## Power law for ion damage depth versus bias energy

The dependence of damage depth on ion energy follows from the energy dependence of the elastic cross section. For the power-law cross section below, the path range in continuous slowing down, the mean path length with random energy losses, and the energy-weighted mean depth of the primary collisions are all proportional to $E_0^{2m}$. Their coefficients differ and are derived separately.

### Premises and conventions

An ion of mass $M_1$ starts at the plane $x=0$ with kinetic energy $E_0$ and moves in the direction of increasing $x$. The target has atoms of mass $M_2$ at number density $N$. Write $\mu=M_2/M_1$. The premises are:

1. The target atoms are free, at rest and randomly placed. The ion moves in straight lines between independent binary elastic collisions, and these collisions are its sole energy loss.
2. An ion of energy $E$ transfers an energy between $T$ and $T+dT$ with the cross section
$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma E,\qquad 0<m<1, \tag{1}$$
where $C$ and $m$ are constants from $E_0$ down to zero energy. The constant $C$ has the dimension area times energy to the power $2m$.
3. The target fills all space, so that $x=0$ marks the start and is no boundary. A later section replaces this premise by a surface.
4. The ion carries one elementary charge $e$. It has crossed a collisionless sheath of constant voltage $V$ from rest, so $E_0=eV$.

The expected number of collisions on a path element $ds$ with transfer in $dT$ is $N\,d\sigma\,ds$. Here $s$ is the length measured along the trajectory, and $x$ is the depth.

The damage depth $x_D$ is defined as the mean depth of the primary energy transfers, each weighted by the energy transferred:
$$x_D=\frac{1}{E_0}\Big\langle\sum_i x_iT_i\Big\rangle . \tag{2}$$
The sum runs over the collisions of the ion, and the angle brackets denote the average over trajectories. The subsequent motion of the recoiling atoms does not enter this definition.

### Kinematics of one collision

Let $\varphi$ be the angle between the ion's directions before and after a collision. Momentum conservation makes the squared recoil momentum $2M_2T$ equal to the squared change of the ion momentum:
$$2M_2T=2M_1E+2M_1(E-T)-4M_1\sqrt{E(E-T)}\cos\varphi .$$
Division by $2M_1E$ and the definition $t=T/E$ give
$$\cos\varphi=\frac{1-\tfrac12(1+\mu)t}{\sqrt{1-t}} . \tag{3}$$
The deflection thus depends on the fractional transfer $t$ and the mass ratio, but not on $E$ separately.

The largest transfer follows from $\cos^2\varphi\le1$. Squaring (3) gives
$$1-(1+\mu)t+\tfrac14(1+\mu)^2t^2\le1-t .$$
For $t>0$ this reduces to $t\le\gamma$ with
$$\gamma=\frac{4\mu}{(1+\mu)^2}=\frac{4M_1M_2}{(M_1+M_2)^2}. \tag{4}$$

With $T=tE$, the cross section (1) becomes
$$d\sigma=C\,E^{-2m}\,t^{-1-m}\,dt,\qquad 0<t\le\gamma . \tag{5}$$
One factor $E^{-m}$ is explicit in (1). The factor $T^{-1-m}dT$ supplies the other, because $E^{-1-m}E=E^{-m}$.

### Path range in continuous slowing down

The stopping cross section is the transferred energy integrated over the cross section:
$$S(E)=\int_0^{\gamma E}T\,d\sigma
=C E^{-m}\int_0^{\gamma E}T^{-m}\,dT
=\frac{C\gamma^{1-m}}{1-m}\,E^{1-2m}. \tag{6}$$
The integral converges at $T=0$ because $m<1$.

Continuous slowing down replaces the random losses by their mean rate, $dE/ds=-N S(E)$. The path length needed to bring the energy from $E_0$ to zero is then
$$R=\int_0^{E_0}\frac{dE}{N S(E)}
=\frac{1-m}{NC\gamma^{1-m}}\int_0^{E_0}E^{2m-1}\,dE .$$
Since $m>0$, the last integral is $E_0^{2m}/(2m)$, and therefore
$$\boxed{R=\frac{(1-m)\,\gamma^{m-1}}{2m\,NC}\,E_0^{2m}} \tag{7}$$

For comparison with the random process, define
$$J_0=\int_0^\gamma t^{-1-m}\,(2mt)\,dt=\frac{2m\,\gamma^{1-m}}{1-m}. \tag{8}$$
Equation (7) then reads $R=E_0^{2m}/(NCJ_0)$.

### Mean path length with random losses

In the random process, a collision changes $E^{2m}$ to $(1-t)^{2m}E^{2m}$. By (5), the mean change of $E^{2m}$ per unit path of a moving ion is
$$-NC E^{-2m}E^{2m}\int_0^\gamma t^{-1-m}\left[1-(1-t)^{2m}\right]dt=-NCJ_1,$$
with
$$J_1=\int_0^\gamma t^{-1-m}\left[1-(1-t)^{2m}\right]dt . \tag{9}$$
The bracket is proportional to $t$ for small $t$, so the integral converges for $m<1$. The powers of $E$ cancel, and the mean rate of change is constant while the ion moves.

Let $P(s)$ be the probability that the ion still has positive energy after the path $s$. Averaging over trajectories and integrating from zero to $s$ gives
$$\langle E^{2m}\rangle_s=E_0^{2m}-NCJ_1\int_0^sP(s')\,ds' . \tag{10}$$
The left side is non-negative, so the integral of $P$ stays bounded as $s$ grows. Since $P$ never increases, it tends to zero. The left side is at most $E_0^{2m}P(s)$ and tends to zero as well.

The mean path length $\ell$ is the integral of the survival probability over all $s$. Equation (10) therefore gives
$$\ell=\int_0^\infty P(s)\,ds=\frac{E_0^{2m}}{NCJ_1}. \tag{11}$$

The order of $\ell$ and $R$ follows from the curvature of $(1-t)^{2m}$. Its tangent at $t=0$ is $1-2mt$, and its second derivative has the sign of $2m-1$. There are three cases:

- For $m<1/2$ the curve lies below its tangent, so $J_1>J_0$ and $\ell<R$.
- For $m=1/2$ the curve is its tangent, so $\ell=R$.
- For $m>1/2$ the curve lies above its tangent, so $\ell>R$.

Equation (7) is thus the path range in continuous slowing down, and it equals the mean path length of the random process at $m=1/2$. The exponent $2m$ is common to both.

### From path length to damage depth

Let $u$ be the cosine of the angle between the ion's direction and the $x$ axis. Then $dx=u\,ds$, and $u=1$ at the start. The depth is continuous along the trajectory, whereas the energy drops by $T_i$ at collision $i$. Integration by parts gives
$$\sum_i x_iT_i=-\int x\,dE=-\big[xE\big]_{\rm start}^{\rm end}+\int E\,dx=\int E\,u\,ds . \tag{12}$$
The boundary term vanishes because $x=0$ at the start and $E=0$ at the end. The depth at the end is finite with probability one, since its magnitude cannot exceed the path length, whose mean is finite by (11).

A collision with azimuth $\omega$ changes the direction cosine to
$$u'=u\cos\varphi+\sqrt{1-u^2}\,\sin\varphi\cos\omega .$$
The azimuth is uniformly distributed because the target is random and the force is taken as central. Averaging over $\omega$ removes the second term and leaves $u\cos\varphi$.

Now consider the quantity $uE^{1+2m}$. Its mean change per unit path is
$$NC E^{-2m}\int_0^\gamma t^{-1-m}\left[u\cos\varphi\,(1-t)^{1+2m}-u\right]E^{1+2m}\,dt=-NCJ_D\,uE . \tag{13}$$
Insertion of (3) gives
$$J_D=\int_0^\gamma t^{-1-m}\left[1-(1-t)^{2m+1/2}\left(1-\frac{1+\mu}{2}\,t\right)\right]dt . \tag{14}$$
For small $t$ the bracket is $(1+2m+\mu/2)\,t$ to first order, so this integral also converges for $m<1$.

Integrate (13) over the whole path. At the start $uE^{1+2m}=E_0^{1+2m}$. At large $s$ its average tends to zero, because its magnitude is at most $E_0^{1+2m}$ while the ion moves and zero afterwards. Hence
$$E_0^{1+2m}=NCJ_D\Big\langle\int E\,u\,ds\Big\rangle . \tag{15}$$
The average on the right is finite, since $|Eu|\le E_0$ and the mean path length is finite. By (2) and (12), it equals $E_0x_D$. Division by $E_0$ yields
$$\boxed{x_D=\frac{E_0^{2m}}{NCJ_D}=\frac{J_0}{J_D}\,R} \tag{16}$$

The factor $J_0/J_D$ depends on $m$ and the mass ratio, but not on $E_0$. Deflection and random energy loss therefore change the coefficient of the power law and leave its exponent unchanged.

With $E_0=eV$, equation (16) gives
$$\frac{x_D(V_2)}{x_D(V_1)}=\left(\frac{V_2}{V_1}\right)^{2m},\qquad
\frac{d\ln x_D}{d\ln V}=2m . \tag{17}$$
Solving the first relation for the voltage ratio shows that a reduction of the damage depth by half requires the voltage to be multiplied by $2^{-1/(2m)}$.

### The exponent with a surface

Now let the target fill the half-space $x>0$, and let an ion that returns to $x=0$ leave the target and be lost. There is no surface energy barrier. The damage depth $x_h$ in this geometry is the mean of $\sum_i x_iT_i$ divided by the mean of $\sum_iT_i$, with both sums taken over collisions inside the target.

Compare ions of initial energies $E_0$ and $aE_0$, with $a>0$. Map each trajectory of the first ion to one of the second by multiplying all energies by $a$ and all lengths by $a^{2m}$. The expected number of collisions in $dt$ on corresponding path elements is, by (5),
$$NC(aE)^{-2m}t^{-1-m}\,dt\,(a^{2m}ds)=NC E^{-2m}t^{-1-m}\,dt\,ds . \tag{18}$$
The collision probabilities agree. The scattering angles agree as well, because (3) contains $t$ but not $E$. The plane $x=0$ is mapped onto itself, so an ion that leaves in one problem also leaves in the other.

The map multiplies $\sum_i x_iT_i$ by $a^{1+2m}$ and $\sum_iT_i$ by $a$. Their means change by the same factors, and the quotient gives
$$x_h(aE_0)=a^{2m}x_h(E_0). \tag{19}$$
The surface therefore preserves the exponent $2m$. The scaling argument does not determine the coefficient of $x_h$; equation (16) gives the coefficient for the target without a boundary.

### Numerical illustration: argon ions in a silicon-like target

The model uses the argon mass 39.948 amu and the silicon mass 28.085 amu. Equation (4) gives $\gamma=$ 0.9696. The exponent parameter is assumed to be $m=$ 0.3. The mean energy loss per unit path, $F_r=NS(E_r)$, is assumed to be 250 eV/nm at the reference energy $E_r=$ 500 eV. The target fills all space, as in premise 3. The resulting depths belong to this model.

The assumed loss rate fixes the product $NC$. Equations (6) and (8) give
$$F_r=\frac{NCJ_0}{2m}E_r^{1-2m},\qquad
R=\frac{E_r}{2mF_r}\left(\frac{E_0}{E_r}\right)^{2m}. \tag{20}$$
The other two lengths follow from $\ell=(J_0/J_1)R$ and $x_D=(J_0/J_D)R$. Evaluation of the three integrals gives $J_0=$ 0.839, $J_1=$ 0.946 and $J_D=$ 2.19. The damage depth is therefore 0.384 times the continuous slowing-down range at each energy.

| Ion energy $E_0$ (eV) | Range $R$ (nm) | Mean path $\ell$ (nm) | Damage depth $x_D$ (nm) |
|---|---|---|---|
| 50 | 0.837 | 0.743 | 0.321 |
| 150 | 1.62 | 1.44 | 0.621 |
| 500 | 3.33 | 2.96 | 1.28 |

For singly charged ions under premise 4, the sheath voltages in volts have the same numerical values as the energies in the first column. Raising the voltage from 50 V to 500 V multiplies the damage depth by 3.98, in agreement with the exponent $2m=$ 0.60. To halve the damage depth in this model, the voltage must be multiplied by 0.315.

This halving of the damage depth is marked on a plot of $x_D$, $\ell$ and $R$ against ion energy, for argon in the silicon-like target with $m=$ 0.3 and $F_r=$ 250 eV/nm at $E_r=$ 500 eV. The two marked lines meet on the $x_D$ curve at 157 eV, where the depth is 0.639 nm, half its value at 500 eV. All three lengths rise less than proportionally with energy, and $x_D$ lies well below the two path lengths.

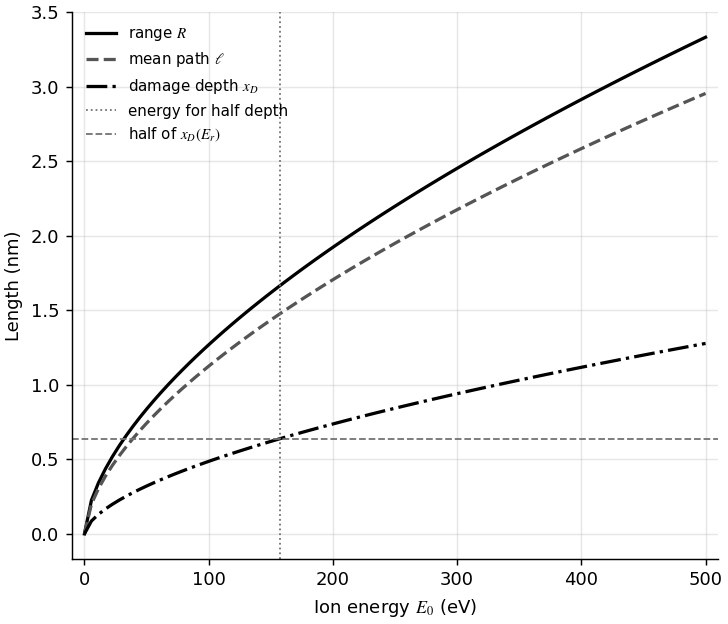

